# Thresholds of the finite spherical well

## Premises and result

A nonrelativistic particle of mass $m$ moves in the potential $V(r)=-V_0$ for $r<R$ and $V(r)=0$ for $r>R$. The depth $V_0$ is positive and the mass is the same in both regions. With $\psi=r^{-1}u(r)\,Y_{lm_l}$, the Schrödinger equation becomes

$$-\frac{\hbar^2}{2m}u''+\left[\frac{\hbar^2l(l+1)}{2mr^2}+V(r)\right]u=Eu, \tag{1}$$

where $u$ is real, $u\propto r^{l+1}$ at the origin, and $u$ and $u'$ are continuous at $R$. A bound level is a normalisable solution with $E<0$. The levels of each $l$ are numbered $n=1,2,\dots$ from below and labelled 1s, 1p, 1d, 2s and so on. The energy unit and the strength of the well are

$$\varepsilon=\frac{\hbar^2}{2mR^2},\qquad x_0=\sqrt{\frac{V_0}{\varepsilon}}=\frac{R\sqrt{2mV_0}}{\hbar}.$$

Let $z_{nl}$ be the $n$th positive zero of the spherical Bessel function $j_{l-1}$, with the convention $j_{-1}(x)=\cos x/x$. The result has three parts. First, the level $nl$ is bound if and only if $x_0>z_{nl}$, so that its critical depth is

$$V_c=\varepsilon z_{nl}^2,\qquad j_{l-1}(z_{nl})=0. \tag{2}$$

Second, for $l\ge1$ the zero-energy solution at $V_0=V_c$ is normalisable, and its probability of lying inside the well is

$$P_c=\frac{2l-1}{2l+1}. \tag{3}$$

Third, as $V_0$ approaches $V_c$ from above,

$$|E|\simeq\frac{2l-1}{2l+1}\,(V_0-V_c)\quad(l\ge1),\qquad |E|\simeq\frac{(V_0-V_c)^2}{4\varepsilon}\quad(l=0), \tag{4}$$

where $\simeq$ means that the ratio of the two sides tends to one.

## First route: matching at negative energy

### The eigenvalue condition

The kinetic energy is positive, so a bound level has $-V_0<E<0$. Define

$$x=\sqrt{(V_0+E)/\varepsilon},\qquad y=\sqrt{|E|/\varepsilon},\qquad x^2+y^2=x_0^2.$$

The radial function $u/r$ is proportional to $j_l(xr/R)$ inside and to $k_l(yr/R)$ outside. Here $k_l(y)=\sqrt{2/(\pi y)}\,K_{l+1/2}(y)$ is the positive, decaying modified spherical Bessel function, with $k_{-1}=k_0=e^{-y}/y$. The derivatives obey

$$j_l'=j_{l-1}-\frac{l+1}{x}j_l,\qquad j_{l-1}'=\frac{l-1}{x}j_{l-1}-j_l,$$

$$k_l'=-k_{l-1}-\frac{l+1}{y}k_l,\qquad k_{l-1}'=\frac{l-1}{y}k_{l-1}-k_l.$$

Continuity of the logarithmic derivative at $R$ requires $xj_l'/j_l=yk_l'/k_l$. The term $-(l+1)$ appears on both sides and cancels, leaving

$$f_l(x)=-g_l(y),\qquad f_l=\frac{xj_{l-1}(x)}{j_l(x)},\qquad g_l=\frac{yk_{l-1}(y)}{k_l(y)}. \tag{5}$$

Differentiating the two ratios with the same relations gives

$$xf_l'=(2l+1)f_l-f_l^2-x^2,\qquad yg_l'=(2l+1)g_l+g_l^2-y^2. \tag{6}$$

The three-term recurrences are $j_{l+1}=(2l+1)j_l/x-j_{l-1}$ and $k_{l+1}=(2l+1)k_l/y+k_{l-1}$. Together with (6), they bring Lommel's integrals into the form

$$\begin{aligned}\int_0^x t^2j_l^2\,dt&=\frac{x^3}{2}\left(j_l^2-j_{l-1}j_{l+1}\right)=-\frac{x^2j_l^2}{2}\,f_l'(x),\\ \int_y^\infty t^2k_l^2\,dt&=\frac{y^3}{2}\left(k_{l-1}k_{l+1}-k_l^2\right)=\frac{y^2k_l^2}{2}\,g_l'(y).\end{aligned} \tag{7}$$

Both integrals are positive. Hence $f_l$ decreases between its poles and $g_l$ increases.

### The thresholds

The poles of $f_l$ are the positive zeros of $j_l$. On the first branch $f_l$ falls from $2l+1$ to $-\infty$, and on each later branch from $+\infty$ to $-\infty$. The $n$th branch therefore has one zero, which is $z_{nl}$. For the exterior function, the recurrence of $k_l$ gives

$$g_0=y,\qquad g_l=\frac{y^2}{2l-1+g_{l-1}}\quad(l\ge1). \tag{8}$$

By induction, $g_l$ is a rational function that vanishes at $y=0$ and grows as $y$ at large $y$.

For each $y>0$, equation (5) thus has one solution $x_n(y)$ on the $n$th branch. This solution increases with $y$ and tends to $z_{nl}$ as $y\to0$. The corresponding strength $x_0=\sqrt{x_n(y)^2+y^2}$ rises monotonically from $z_{nl}$ to infinity. The branch therefore supplies one bound level when $x_0>z_{nl}$ and none otherwise, which proves (2).

### The binding energy near threshold

Write $z=z_{nl}$. Since $f_l(z)=0$, equation (6) gives $f_l'(z)=-z$, and so

$$f_l(x)=-\tfrac12(x^2-z^2)+O\!\left((x^2-z^2)^2\right).$$

Condition (5) becomes $x^2-z^2=2g_l+O(g_l^2)$. Adding $y^2$ to both sides yields

$$\frac{V_0-V_c}{\varepsilon}=x_0^2-z^2=y^2+2g_l(y)+O(g_l^2).$$

From (8), $g_1=y^2/(1+y)$, and $g_l=y^2/(2l-1)+O(y^4)$ for $l\ge2$. Consequently

$$\frac{V_0-V_c}{\varepsilon}=\begin{cases}2y+O(y^2),&l=0,\\[2pt] 3y^2-2y^3+O(y^4),&l=1,\\[2pt] \dfrac{2l+1}{2l-1}\,y^2+O(y^4),&l\ge2.\end{cases} \tag{9}$$

With $|E|=\varepsilon y^2$, the leading terms give (4). The relative correction to the linear law is of order $[(V_0-V_c)/\varepsilon]^{1/2}$ for $l=1$ and of order $(V_0-V_c)/\varepsilon$ for $l\ge2$.

The excess depth $(V_0-V_c)/\varepsilon$, measured from each level's own threshold at fixed $R$ and $m$, is varied in the figure, which compares the 1s and 1p binding energies from (5) with the limiting laws (4). On the logarithmic axes the 1s curve approaches slope 2 near threshold and the 1p curve slope 1, so that at the same small excess depth the s level is much more weakly bound. As the well deepens, the 1s binding energy falls below its quadratic law, while the 1p binding energy rises above its linear law.

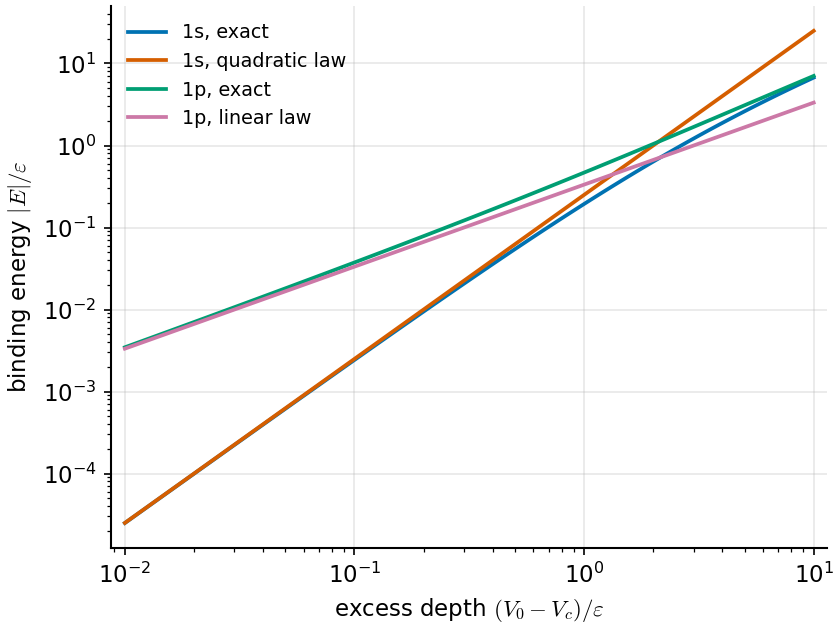

### The inside probability

Scale the radial function $u/r$ to equal one at $r=R$. By (7), the interior and exterior contributions to $\int u^2dr$ are

$$W_{\rm in}=-\frac{R^3f_l'(x)}{2x},\qquad W_{\rm out}=\frac{R^3g_l'(y)}{2y}.$$

As $y\to0$, $W_{\rm in}\to R^3/2$. For $l\ge1$, $W_{\rm out}\to R^3/(2l-1)$, which is the weight of the limiting tail $(R/r)^{l+1}$. The threshold state is then normalisable, and

$$P_c=\frac{1/2}{1/2+1/(2l-1)}=\frac{2l-1}{2l+1}.$$

For $l=0$, $W_{\rm out}=R^3/(2y)$ diverges and the inside probability tends to zero.

## Second route: factorisation, node counting and scaling

### The zero-energy solution

Introduce the first-order operators $A=d/dr+l/r$ and $A^\dagger=-d/dr+l/r$. Their products are

$$A^\dagger A=-\frac{d^2}{dr^2}+\frac{l(l+1)}{r^2},\qquad AA^\dagger=-\frac{d^2}{dr^2}+\frac{l(l-1)}{r^2}.$$

Let $u$ be the solution of (1) at $E=0$ with $u/r^{l+1}\to1$ at the origin, and put $q=x_0/R$. It satisfies $A^\dagger Au=q^2u$ inside and $A^\dagger Au=0$ outside. The function $w=Au$ is continuous at $R$ and behaves as $(2l+1)r^l$ at the origin.

Applying $A$ to the interior equation gives $AA^\dagger w=q^2w$. For $l\ge1$ this is the free radial equation with angular momentum $l-1$, and $w$ is its regular solution:

$$w=C\,r\,j_{l-1}(qr),\qquad C>0.$$

For $l=0$, $w=u'=\cos qr$, which has the same form.

Outside, $u=ar^{l+1}+br^{-l}$. The operator $A$ annihilates $r^{-l}$, so that $w=(2l+1)ar^l$. Continuity of $w$ fixes the coefficient of the growing term:

$$(2l+1)\,a\,R^{l}=C\,R\,j_{l-1}(x_0). \tag{10}$$

Thus $a$ vanishes and changes sign at each $x_0=z_{nl}$. At these strengths $w(R)=0$. For $l\ge1$ the critical depths are therefore the energy levels, measured from the floor, of an impenetrable sphere of radius $R$ with angular momentum $l-1$.

### Counting the levels

For a piecewise continuous potential of finite range, Sturm's oscillation theorem equates the number of bound levels of given $l$ to the number of zeros of the regular zero-energy solution in $0<r<\infty$. At $V_0=0$ that solution is $r^{l+1}$ and has none.

The zeros are simple, so they cannot be created or destroyed in pairs, and none can emerge from the origin, where $u\simeq r^{l+1}$. By Sturm's comparison theorem they move inward as $V_0$ grows. A new zero must therefore enter from infinity.

An exterior zero lies at $r^{2l+1}=-b/a$. Where $a=0$, the coefficient $b$ is nonzero, since otherwise $u$ would vanish identically. Hence $-b/a$ passes through infinity and changes sign at each zero of (10), and one node enters each time $x_0$ passes a $z_{nl}$. This proves (2).

### The inside probability from a dilation

At threshold the exterior solution is $u(R)(R/r)^l$, which is square integrable for $l\ge1$. From here on let $u$ be a normalised eigenfunction, either this threshold state or a bound level. Let $T$ be its kinetic energy, including the centrifugal term, and let $P=\int_0^Ru^2dr$, so that $E=T-V_0P$.

The dilated function $\lambda^{1/2}u(\lambda r)$ is also normalised, and its mean energy is

$$\mathcal E(\lambda)=\lambda^2T-V_0\int_0^{\lambda R}u(s)^2\,ds.$$

The mean energy is stationary at an eigenfunction. The variation here is $ru'+u/2$, which has finite norm and finite kinetic energy for both kinds of state. Setting $\mathcal E'(1)=0$ gives $2T=V_0R\,u(R)^2$, and eliminating $T$ gives

$$P=\tfrac12R\,u(R)^2+\frac{|E|}{V_0}. \tag{11}$$

At threshold $E=0$, and the exterior probability is an integral of a power:

$$P_c=\tfrac12R\,u(R)^2,\qquad 1-P_c=u(R)^2\int_R^\infty\left(\frac Rr\right)^{2l}dr=\frac{R\,u(R)^2}{2l-1}.$$

The ratio is $P_c/(1-P_c)=(2l-1)/2$, which is (3).

### The binding energy from the Hellmann–Feynman theorem

For $V_0>V_c$ the level is isolated and is nondegenerate within its radial problem. The derivative of the potential with respect to $V_0$ is $-1$ inside and zero outside, so the Hellmann–Feynman theorem gives

$$\frac{d|E|}{dV_0}=P. \tag{12}$$

By the min–max principle a level moves by no more than the change in $V_0$. The new level therefore starts from $E=0$.

To integrate (12) we need the limit of $P$. Outside the well a negative energy adds a positive term to $u''/u$, and comparison with the zero-energy equation gives $0<u(r)/u(R)\le(R/r)^l$. This bound excludes the growing solution, so the tail tends to $(R/r)^l$ as $E\to0$. For $l\ge1$ the bound is square integrable, and dominated convergence gives $P\to P_c$. Integration of (12) from $V_c$ then yields $|E|\simeq P_c(V_0-V_c)$, the first law in (4).

For $l=0$ the tail is $u(R)e^{-\kappa(r-R)}$, with $\kappa R=\sqrt{|E|/\varepsilon}$, and $1-P=u(R)^2/(2\kappa)$. Equation (11) becomes

$$P=\kappa R\,(1-P)+\frac{|E|}{V_0},$$

so that $P\simeq\sqrt{|E|/\varepsilon}$. Integration of (12) gives $2\sqrt{\varepsilon|E|}\simeq V_0-V_c$, the second law in (4).

For $n=1$ and $l\ge1$, the threshold state can also serve as a trial function in a deeper well, where its mean energy is $-P_c(V_0-V_c)$. The variational principle then gives, for every $V_0>V_c$,

$$|E|\ge P_c\,(V_0-V_c). \tag{13}$$

## What each route assumes

Both routes start from (1): one particle, a local central potential with a flat floor and a sharp edge, and a potential that vanishes outside. Both use the continuity of $u'$, which rests on the equality of the masses. It produces the cancellation of $l+1$ in (5) and the continuity of $w$ in (10). In both routes the limit (4) is taken at fixed $R$, $m$, $n$ and $l$.

**The first route** needs the interior and exterior solutions in closed form at every negative energy, together with their recurrences and Lommel's integrals. It needs no general theorem on spectra, because the monotonicity of $f_l$ and $g_l$ counts the levels. It obtains the slope and the inside probability by separate calculations. It also gives the level at any depth through (5), and the order of the corrections through (9).

**The second route** needs no Bessel function at negative energy. It relies on Sturm's theorems, the variational and min–max principles, the Hellmann–Feynman theorem and dominated convergence. The vanishing exterior potential supplies the tail $r^{-l}$, and with it the distinction between $l=0$ and $l\ge1$. The flat floor allows $A$ to pass through $q^2$, and with the sharp edge it reduces the dilation identity to the single boundary term in (11). This route shows through (12) why the slope equals the inside probability, and it adds the bound (13).

## Counting bound shells

Equation (2) gives the following critical strengths.

| $l$ | Zeros of | $z_{1l}$ | $z_{2l}$ | $z_{3l}$ | Inside probability at threshold |
|---|---|---|---|---|---|
| 0 (s) | $j_{-1}$ | 1.571 | 4.712 | 7.854 | 0 (as a limit) |
| 1 (p) | $j_0$ | 3.142 | 6.283 | 9.425 | 1/3 |
| 2 (d) | $j_1$ | 4.493 | 7.725 | 10.904 | 3/5 |
| 3 (f) | $j_2$ | 5.763 | 9.095 | 12.323 | 5/7 |
| 4 (g) | $j_3$ | 6.988 | 10.417 | 13.698 | 7/9 |
| 5 (h) | $j_4$ | 8.183 | 11.705 | 15.040 | 9/11 |

The s thresholds are $(n-\tfrac12)\pi$ and the p thresholds are $n\pi$. Zeros of successive Bessel functions interlace, so $z_{nl}$ increases with $l$ as well as with $n$. The table therefore contains every threshold below $z_{30}$. For independent electrons, each level $nl$ is a shell of $2(2l+1)$ states, spin included.

Model the clusters Na$_8$ and Na$_{20}$ by electrons of mass $m_e$ in a well of radius $R=r_sN^{1/3}$, where $N$ is the number of atoms. Assume $r_s$ = 0.21 nm and a common depth of 6 eV. Model a semiconductor dot in a host of wider gap by one isotropic, parabolic conduction band. For the dot, assume a radius of 4 nm, a band offset of 0.3 eV and an effective mass of 0.1 $m_e$ on both sides. The counts below belong to these models.

| Model | $R$ (nm) | $x_0$ | Bound shells | Bound states |
|---|---|---|---|---|
| Na$_8$ | 0.420 | 5.27 | 1s, 1p, 1d, 2s | 20 |
| Na$_{20}$ | 0.570 | 7.15 | 1s, 1p, 1d, 2s, 1f, 2p, 1g | 58 |
| Dot | 4 | 3.55 | 1s, 1p | 8 |

At fixed depth a shell appears at the radius $\hbar z_{nl}/\sqrt{2mV_0}$. The model dot thus binds its 1p shell above 3.54 nm and would bind 1d above 5.06 nm.

In the Na$_{20}$ model the last shell to have appeared is 1g, with $V_c$ = 5.73 eV. The linear law (4), with slope 7/9, gives a binding energy of 0.213 eV. Numerical solution of (5) gives 0.217 eV. The linear value is lower by 1.5 percent, on the side required by (13).